# Axial dispersion and shear dissipation on the (010) surface of β-Ga₂O₃

In a monoclinic crystal the two principal axes of the real permittivity normal to the twofold axis can turn with frequency. The imaginary permittivity can keep an off-diagonal element in those axes, and this element damps the two mirror-image arms of a hyperbolic surface polariton unequally. Two derivations follow.

## Conventions and result

Fields vary as $e^{-i\omega t}$, so absorption means a positive imaginary permittivity. The $z$ axis is the surface normal and lies along the line of the twofold axis $b$. In the surface, $x\parallel a^*$ and $y\parallel c$; angles run from $x$ towards $y$. Vacuum fills $z>0$ and the crystal fills $z<0$. The twofold axis forbids $\varepsilon_{xz}$ and $\varepsilon_{yz}$. The in-plane block is

$$\varepsilon=\varepsilon_\infty \mathbf 1+\sum_j S_jL_j\,\mathbf e_j\mathbf e_j^{T},\qquad L_j=\frac{1}{\omega_j^2-\omega^2-i\Gamma_j\omega},$$

with $\mathbf e_j=(\cos\theta_j,\sin\theta_j)$ and positive $S_j,\Gamma_j$. Write $\varepsilon=A+iB$ with real $A$ and $B$, and $\varepsilon_b=A_b+iB_b$ for the normal component, with $A_b<0$ and $B_b>0$.

The rotated axes are $\mathbf m=(\cos\gamma,\sin\gamma)$ and $\mathbf n=(-\sin\gamma,\cos\gamma)$. The results are

$$\gamma(\omega)=\tfrac12\arctan\frac{2A_{xy}}{A_{xx}-A_{yy}},\tag{1}$$

$$B_{mn}=B_{xy}\cos2\gamma+\tfrac12(B_{yy}-B_{xx})\sin2\gamma .\tag{2}$$

For the loss, take real $\omega$, real $q_m>0$ and $q_n=t\,q_m$. Define $a_m=A_{mm}-1/A_b$, $a_n=A_{nn}-1/A_b$ and $\eta=B_b/A_b^2$, and let $a_ma_n<0$. To first order in the loss the arms are $t_\pm=\pm t_0+i\tau_\pm$, where

$$t_0=\sqrt{-a_m/a_n},\qquad \tau_\pm=\mp\frac{P_\pm}{2a_nt_0},\tag{3}$$

$$P_\pm=B_{mm}+\eta+(B_{nn}+\eta)t_0^2\pm2B_{mn}t_0 .\tag{4}$$

The lateral damping $|\tau|$ therefore differs between the arms when $B_{mn}\ne0$.

## Route 1: rotate the tensor and solve the boundary problem

**Axes.** Multiplying out $\mathbf m^TA\,\mathbf n$ gives

$$A_{mn}=A_{xy}\cos2\gamma+\tfrac12(A_{yy}-A_{xx})\sin2\gamma .$$

Setting this to zero gives (1); for $A_{xx}=A_{yy}$ and $A_{xy}\neq0$, take $\gamma=\pi/4$. The same product with $B$ in place of $A$ gives (2). Since $\gamma$ has been fixed by $A$, nothing in this step makes $B_{mn}$ vanish. Adding $\pi/2$ to $\gamma$ exchanges the axes and reverses the sign of $B_{mn}$.

**Surface mode.** Drop retardation, so that $\mathbf E=-\nabla\Phi$. Take $\Phi=e^{i\mathbf q\cdot\mathbf r}e^{-qz}$ outside and $\Phi=e^{i\mathbf q\cdot\mathbf r}e^{\kappa z}$ inside, with $q^2=q_m^2+q_n^2$. Gauss's law inside gives

$$\varepsilon_b\kappa^2=\mathbf q^T\varepsilon\,\mathbf q .$$

Continuity of $D_z$ gives $\varepsilon_b\kappa=-q$. Without loss this means $\kappa=-q/A_b>0$, a field bound to the surface. Eliminating $\kappa$,

$$\mathbf q^T\varepsilon\,\mathbf q=q^2/\varepsilon_b .$$

In the rotated axes $\varepsilon_{mn}=iB_{mn}$, and division by $q_m^2$ leaves

$$\left(\varepsilon_{nn}-\frac1{\varepsilon_b}\right)t^2+2iB_{mn}t+\left(\varepsilon_{mm}-\frac1{\varepsilon_b}\right)=0 .\tag{5}$$

The sum of its roots is

$$t_++t_-=-\frac{2iB_{mn}}{\varepsilon_{nn}-1/\varepsilon_b}.$$

Hence the complex arms are mirror images, $t_-=-t_+$, if and only if $B_{mn}=0$.

**Loss.** Without loss, (5) reads $a_nt^2+a_m=0$, with roots $\pm t_0$. To first order, $1/\varepsilon_b=1/A_b-i\eta$. Inserting $t=\pm t_0+i\tau_\pm$ and collecting first-order terms,

$$\pm2a_nt_0\tau_\pm+(B_{nn}+\eta)t_0^2\pm2B_{mn}t_0+(B_{mm}+\eta)=0,$$

which is (3) with (4).

## Route 2: add angular waves and vary a functional

**Axes.** This route uses the scalar response along $\mathbf u=(\cos\varphi,\sin\varphi)$:

$$\mathbf u^T\varepsilon\,\mathbf u=\varepsilon_\infty+\sum_jS_jL_j\cos^2(\varphi-\theta_j).$$

Its real part is a constant plus cosines of $2\varphi$. Adding them as phasors gives

$$\alpha(\varphi)=\bar\alpha+R\cos2(\varphi-\gamma),\qquad Re^{2i\gamma}=\tfrac12\sum_jS_j\,\mathrm{Re}L_j\,e^{2i\theta_j},$$

where $R$ is real and may have either sign. The real and imaginary parts of the phasor are $(A_{xx}-A_{yy})/2$ and $A_{xy}$, so their ratio gives (1). The response $\alpha$ is symmetric about $\gamma$, with $A_{mm}=\bar\alpha+R$ and $A_{nn}=\bar\alpha-R$.

The imaginary part $\ell(\varphi)$ is a sum with weights $\mathrm{Im}L_j$. Its mirror difference about the same axis is

$$\ell(\gamma+\psi)-\ell(\gamma-\psi)=\sin2\psi\sum_jS_j\,\mathrm{Im}L_j\sin2(\theta_j-\gamma)\equiv2B_{mn}\sin2\psi .$$

Expanding $\sin2(\theta_j-\gamma)$ turns the sum into (2). If all $\mathbf e_j$ are mutually parallel or perpendicular and $R\ne0$, every $\sin2(\theta_j-\gamma)$ vanishes, and so does $B_{mn}$.

**Surface mode.** Let $\Phi=e^{i\mathbf q\cdot\mathbf r}f(z)$ and its partner be $\Psi=e^{-i\mathbf q\cdot\mathbf r}f(z)$, where $f=e^{-\kappa_0z}$ outside and $f=e^{\kappa z}$ inside. The integral of $\nabla\Psi\cdot\varepsilon\nabla\Phi$ over $z$, with $\varepsilon=1$ in vacuum, is

$$F=\frac{q^2+\kappa_0^2}{2\kappa_0}+\frac{\mathbf q^T\varepsilon\,\mathbf q+\varepsilon_b\kappa^2}{2\kappa}.$$

Stationarity in $\kappa_0$ and $\kappa$ gives $\kappa_0=q$ and $\varepsilon_b\kappa^2=\mathbf q^T\varepsilon\,\mathbf q$. Stationarity in the amplitude gives $F=0$, hence $q+\varepsilon_b\kappa=0$. These values satisfy Gauss's law on both sides and at the interface, so the trial field is a mode. Without loss the mode condition is $\alpha(\gamma+\psi)=1/A_b$. It is even in $\psi$, so the arms lie at $\pm\psi_0$. Inserting $\bar\alpha$ and $R$ gives $\tan\psi_0=t_0$.

**Loss.** At fixed real $\mathbf q$, the loss adds $iF_B$ to $F$, where $\kappa=-q/A_b$ gives

$$F_B=\frac{q^2[\ell(\gamma\pm\psi_0)+\eta]}{2\kappa}.$$

The time-averaged heating rate per unit area is $\tfrac12\omega\varepsilon_0|\Phi_0|^2F_B$, for surface potential amplitude $\Phi_0$. To keep $F=0$ at real $\omega$ and $q_m$, $q_n$ must shift by $i\tau q_m$. Changes of $\kappa$ and $\kappa_0$ do not contribute at first order, because $F$ is stationary in them. What remains is

$$\frac{\partial F}{\partial q_n}=\frac{q_n}{\kappa_0}+\frac{A_{nn}q_n}{\kappa}=\frac{a_nq_n}{\kappa},\qquad i\tau q_m\frac{a_nq_n}{\kappa}+iF_B=0 .$$

With $q_n=\pm t_0q_m$,

$$\tau_\pm=\mp\frac{(1+t_0^2)[\ell(\gamma\pm\psi_0)+\eta]}{2a_nt_0}.$$

The part of $\ell$ even in $\psi$ is $B_{mm}\cos^2\psi+B_{nn}\sin^2\psi$, and the odd part is $B_{mn}\sin2\psi$. Since $(1+t_0^2)\sin2\psi_0=2t_0$, the numerator is $P_\pm$, and (3) and (4) follow again.

## A two-oscillator model

Take $\varepsilon_\infty=$ 3.57, a compiled isotropic value for Ga₂O₃ (M. Schubert 2016), and the compiled static value 10.2 along $a^*$ (Gopalan 2020). The following model parameters are assumed:

- two oscillators at 500 and 600 cm⁻¹, at angles 15° and 60°, each with damping 2 cm⁻¹;
- equal static strengths $s=S_j/\omega_j^2$;
- $A_b=$ −2 and $B_b=$ 0.1 at 550 cm⁻¹.

The static value then requires

$$s=\frac{\varepsilon_{xx}(0)-\varepsilon_\infty}{\cos^2\theta_1+\cos^2\theta_2}=$$ 5.60.

At 550 cm⁻¹ the axis angle is $\gamma=$ −11.4°; at 580 cm⁻¹ it is −24.6°. This change is the axial dispersion of the model.

At 550 cm⁻¹, $B_{mn}=$ 0.426 and $t_0=$ 0.674. The arms compare as follows:

| Arm | $P$ | $\lvert\tau\rvert$ from (3) | $\lvert\mathrm{Im}\,t\rvert$ from (5) |
|---|---|---|---|
| $+t_0$ | 1.45 | 0.0355 | 0.0355 |
| $-t_0$ | 0.304 | 0.00743 | 0.00743 |

The first arm is damped 4.78 times as strongly as the second. The first-order and quadratic values agree to within 1 % on each arm.

The lateral damping $|\tau|$ from (3) is plotted for both arms against the angle $\theta_2$ of the second oscillator, at 550 cm⁻¹ with $\theta_1=$ 15°; $s$ is readjusted to keep the static value along $a^*$, and the other model parameters are held fixed. The curves cross at $\theta_2=$ 105°, where the oscillators are perpendicular and $B_{mn}=0$. Below this angle the arm $+t_0$ is damped more strongly, above it the arm $-t_0$.

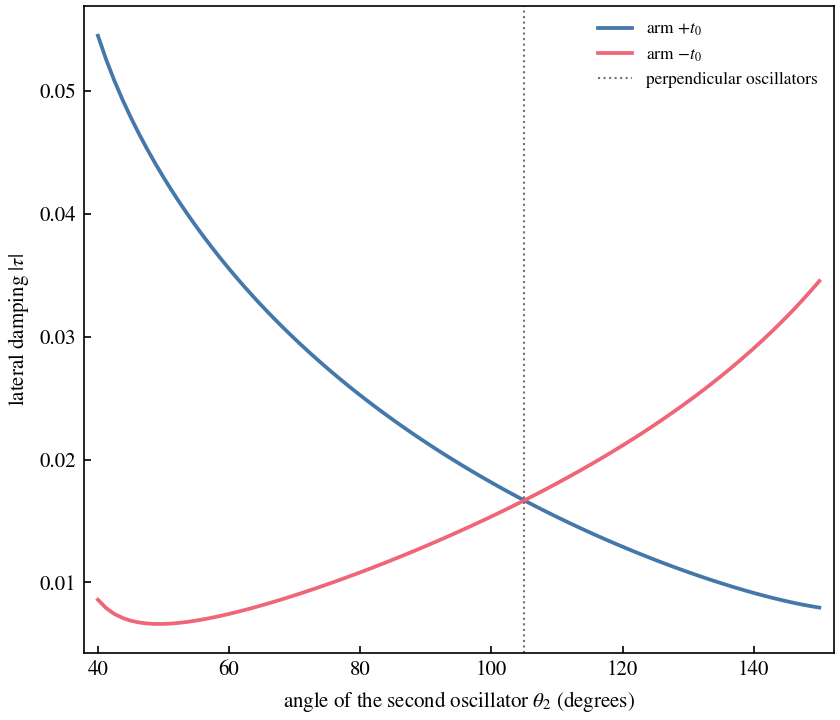

## What each route assumes

**Both routes** assume a linear, local response, a twofold axis along the normal, vacuum above a flat surface, and no retardation. The arms require $A_b<0$ and $a_ma_n<0$. Formula (3) is first order in the loss.

**Route 1** needs a symmetric in-plane tensor for (1) and (2), but not its oscillator form. Its root-sum criterion does not require small loss.

**Route 2** uses the oscillator sum with real, fixed directions $\mathbf e_j$ and an isotropic $\varepsilon_\infty$. It needs $R\ne0$ to define the axis. Its damping step is first order from the start.